# Square-root filling of a diffusion-limited resist cavity

A resist cavity of depth $L$ has a metal seed as its floor. Metal ions reach it by diffusion from a plane at distance $d$ above the mouth, where their concentration is held at $c$. At the limiting current the metal height $h$ obeys

$$h(t)=L+d-\sqrt{(L+d)^2-2VDct},\qquad 0\le t\le t_f,\qquad t_f=\frac{L\,(L/2+d)}{VDc}.$$

The comments below take this statement phrase by phrase. These conventions hold throughout:

- The height $z$ is counted upward from the seed, so the mouth lies at $z=L$ and the outer plane at $z=L+d$.
- The flux $J$ is counted in moles per area and time, positive toward the metal.
- $D$ is the constant diffusion coefficient of the metal ion.
- $V$ is the molar volume of the deposit: the volume of solid metal that holds one mole of metal atoms.
- $c$ is the number of moles of metal ions per volume of solution.

The numbers belong to a model copper redistribution line. The resist is 8 µm deep, the boundary layer is 20 µm thick, and the bath holds 500 mol/m³ of copper(II) ions. The deposit has an assumed molar volume of 7 cm³/mol, and the ions have an assumed diffusion coefficient of 500 µm²/s.

## On "at the limiting current"

The phrase fixes the concentration at the metal surface: each ion that arrives is reduced at once, so the concentration there is zero. Three further premises turn this into a flux. The ions move by diffusion alone, the metal front stays flat, and the concentration profile is steady at each value of $h$. The last premise is examined in a later comment.

A steady profile in one dimension has zero second derivative, so it is a straight line. It rises from zero at $z=h$ to $c$ at $z=L+d$:

$$C(z)=c\,\frac{z-h}{L+d-h}.$$

Its slope times $D$ is the flux to the metal:

$$J=\frac{Dc}{L+d-h}.$$

The denominator is the distance that the ions still have to cross. It shrinks as the metal rises, so the limiting current grows during the filling.

## On "a plane at distance $d$ above the mouth"

The length $d$ belongs to a straight column of liquid above the mouth. The column has the cross-section of the cavity, and no ions cross its sides. Under this premise the same flux $J$ passes through the outer part of length $d$ and the inner part of length $L-h$. In the model line, $d$ is set equal to the boundary layer thickness.

The concentration $c$ belongs to the outer plane and not to the mouth. Setting $z=L$ in the profile gives the mouth concentration

$$C(L)=c\,\frac{L-h}{L+d-h}.$$

In the model line it starts at 143 mol/m³ and falls to zero when the metal reaches the mouth. A derivation that puts $c$ at the mouth drops $d$ from the flux.

## A wrong attempt: the volume that an ion has in solution

**This attempt is wrong. Its result must not be used.**

The flux to the metal is $J=Dc/(L+d-h)$. In a solution of concentration $c$, one mole of ions has the volume $1/c$. The arriving ions therefore fill the cavity at the speed

$$\frac{dh}{dt}=\frac{1}{c}\,J=\frac{D}{L+d-h}.$$

Separating the variables and integrating from $h=0$ at $t=0$ gives

$$(L+d)h-\frac{h^2}{2}=Dt,\qquad h=L+d-\sqrt{(L+d)^2-2Dt}.$$

Setting $h=L$ gives the filling time

$$t_w=\frac{L\,(L/2+d)}{D}.$$

For the model line this is 0.384 s.

**End of the wrong attempt.**

## The symptom

The concentration has vanished from $t_w$. A bath with half the ions would fill the cavity in the same time, and so would a bath with any smaller positive concentration. Yet the flux is proportional to $c$ at each height, and the solid metal needed to fill the cavity does not depend on $c$. A smaller supply cannot meet the same demand in the same time.

A count of atoms turns the symptom into a number. Along the wrong solution $J=c\,dh/dt$, so the ions delivered per area up to $t_w$ amount to

$$\int_0^{t_w}J\,dt=c\int_0^L dh=cL.$$

This is the content of a cavity full of bath at concentration $c$. A cavity full of metal contains $L/V$ per area. For the model line the delivery is 0.00400 mol/m², while the metal needs 1.14 mol/m².

A check of units does not reveal the slip. Both $V$ and $1/c$ are volumes per mole, so either one turns a molar flux into a speed.

## The faulty line

The faulty line is

$$\frac{dh}{dt}=\frac{1}{c}\,J .$$

The product $J/c$ is the volume of solution, per area and time, that holds the arriving ions at concentration $c$. It measures how much bath would have to be emptied of its ions. The height of the metal depends on the volume that the atoms take up after reduction, and that volume is $V$ per mole.

The two volumes can also be compared per particle. An atom in the deposit takes up $V/N_A$, which is 0.0116 nm³ in the model. An ion in the bath has a share $1/(N_Ac)$ of the solution, which is 3.32 nm³. Their ratio is the pure number $Vc$, here 0.00350. The wrong attempt amounts to setting $Vc=1$.

## The mended derivation

Take an area $A$ of the front. While the front rises by $dh$, the deposit gains the volume $A\,dh$ and hence $A\,dh/V$ moles of atoms. All arriving ions are taken to end in a dense deposit, so this gain equals $JA\,dt$. The area cancels:

$$\frac{1}{V}\frac{dh}{dt}=J,\qquad\text{so}\qquad \frac{dh}{dt}=\frac{VDc}{L+d-h}.$$

Now $c$ stays in the equation through the flux, and $V$ enters through the solid. Separating the variables gives

$$\int_0^{h}(L+d-h')\,dh'=VDc\int_0^t dt',$$

and the integrals give

$$(L+d)h-\frac{h^2}{2}=VDct.$$

This relation gives the time to reach any height up to $L$. At $h=L$ the left side is $L^2+Ld-L^2/2=L(L/2+d)$, which yields

$$t_f=\frac{L\,(L/2+d)}{VDc}.$$

For the model line $t_f$ is 110 s. Halving $c$ doubles this time, so the symptom is gone.

## On the sign before the root

To solve for $h$, multiply the integrated relation by 2 and complete the square:

$$(L+d-h)^2=(L+d)^2-2VDct.$$

The quantity $L+d-h$ is the remaining diffusion distance. It is positive as long as $h\le L$, so it equals the positive root. This puts the minus sign before the root in the law for $h$. The plus sign would give $h=2(L+d)$ at $t=0$, in conflict with the bare seed.

The same line shows that the root stays real. Its argument falls from $(L+d)^2$ at the start to $d^2$ at $t_f$. The time range ends there because the front has reached the mouth.

For early times the difference of two nearly equal lengths can be removed. Multiplying and dividing by the sum of $L+d$ and the root gives

$$h(t)=\frac{2VDct}{L+d+\sqrt{(L+d)^2-2VDct}}.$$

As $t\to0$ the denominator tends to $2(L+d)$, so the initial speed is $VDc/(L+d)$. In the model line this is 62.5 nm/s. At the mouth the speed has risen to $VDc/d$, or 87.5 nm/s.

## On the sum $L/2+d$

The diffusion distance falls from $L+d$ to $d$ while the metal rises from $0$ to $L$. Its average over the height is

$$\frac{1}{L}\int_0^L(L+d-h)\,dh=\frac{L}{2}+d.$$

The filling time is therefore $L$ divided by the speed $VDc/(L/2+d)$, which belongs to the average distance. The average is taken over height because each slice $dh$ costs a time proportional to the distance at that height.

An average over time would give a different length. The metal is slow at first, so the large distances last longer. At $t_f/2$ the model line has reached 3.67 µm, which is less than half its depth.

How does the distance $d$ change the course of the filling? The plot shows $h/L$ against $t/t_f$ for three values of $d$ at a fixed depth $L$ of 8 µm, each with its own $t_f$, beside the straight line of a constant speed. The smaller $d$ is, the further the curve sags below this line and the more steeply it rises at the end.

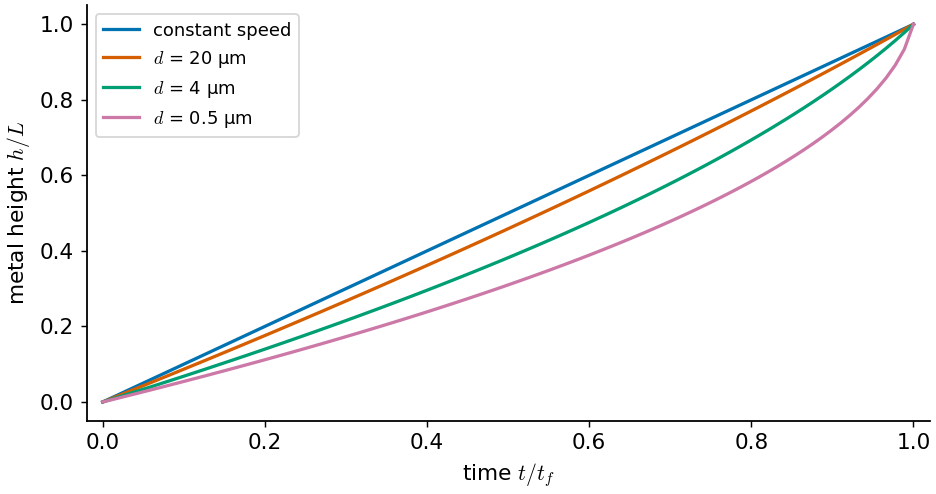

## On the charge

A copper(II) ion takes up two electrons, so the magnitude of the current density is $i=2FJ$, where $F$ is the Faraday constant. With the law for $h$ it becomes

$$i(t)=\frac{2FDc}{\sqrt{(L+d)^2-2VDct}}.$$

The model line starts at 1720 A/m² and ends at 2410 A/m², both per area of the cavity floor. The ratio of the end value to the start value is $(L+d)/d$.

The charge per area follows from the atom balance without the details of the time course:

$$\int_0^{t_f} i\,dt=\frac{2F}{V}\int_0^L dh=\frac{2FL}{V}.$$

It contains neither $D$, $c$ nor $d$. This guards against the slip: with $1/c$ in place of $V$, the charge for a given volume of metal would depend on the bath.

## On the steady profile

The front moves, so the profile has to change with time. The resulting correction can be found by solving the diffusion problem with its moving front.

Let $x=z-h$ be the distance from the metal and $\ell=L+d-h$ the length of the liquid column. The liquid is taken as incompressible, and the removal of ions is taken to leave its volume unchanged. The rising metal then pushes the whole column upward at the speed $dh/dt$. Relative to the metal the liquid is at rest, and

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(0,t)=0,\qquad C(\ell,t)=c.$$

Try a profile that keeps its shape, $C=f(\eta)$ with $\eta=x/\ell$, and let $\ell\,d\ell/dt=-\kappa$ with constant $\kappa$. Then $\partial\eta/\partial t=\kappa\eta/\ell^2$, and the diffusion equation becomes

$$\kappa\eta f'=Df'',\qquad f'(\eta)=f'(0)\,e^{\lambda\eta^2/2},\qquad \lambda=\frac{\kappa}{D}.$$

The condition $f(1)=c$ gives $f'(0)=c/I(\lambda)$, where

$$I(\lambda)=\int_0^1e^{\lambda\eta^2/2}\,d\eta .$$

The atom balance at the front reads $dh/dt=VDf'(0)/\ell$. Since $dh/dt=-d\ell/dt=\kappa/\ell$, it fixes $\lambda$:

$$\lambda\,I(\lambda)=Vc.$$

The left side rises from zero without bound, so there is one positive root. Integrating $\ell\,d\ell/dt=-\kappa$ gives

$$\ell^2=(L+d)^2-2\lambda Dt.$$

The square-root form thus survives when the deposition starts from the profile $f$. The steady-profile law has $Vc$ in the place of $\lambda$. The filling time from the moving-front solution is longer by the factor $Vc/\lambda=I(\lambda)$, which exceeds 1 because the integrand does so for $\eta>0$.

For small $Vc$, expanding the exponential gives $I=1+\lambda/6+\dots$, so the fractional increase is $Vc/6$ to first order. In the model line the full root gives an increase of 0.0583 percent.

This result exposes a second fault in the wrong attempt. Setting $Vc=1$ would make the increase 16.4 percent. The slip thus changes the speed and also weakens the steady-profile premise on which its own flux rests.

## The size of the error

Dividing the two filling times removes all lengths and the diffusion coefficient:

$$\frac{t_f}{t_w}=\frac{1}{Vc}.$$

For the model line the correct time is 286 times the wrong one. The same factor holds at each height, because both integrated relations have the same left side.

| Metal height | Correct time (s) | Time from the slip (s) |
|---|---:|---:|
| $L/4$ | 30.9 | 0.108 |
| $L/2$ | 59.4 | 0.208 |
| $3L/4$ | 85.7 | 0.300 |
| $L$ | 110 | 0.384 |

If the current were stopped at $t_w$, the correct law would give the height

$$h(t_w)=L+d-\sqrt{(L+d)^2-2VcL\left(\frac L2+d\right)}.$$

In the model this is 24.0 nm of metal in a cavity 8 µm deep.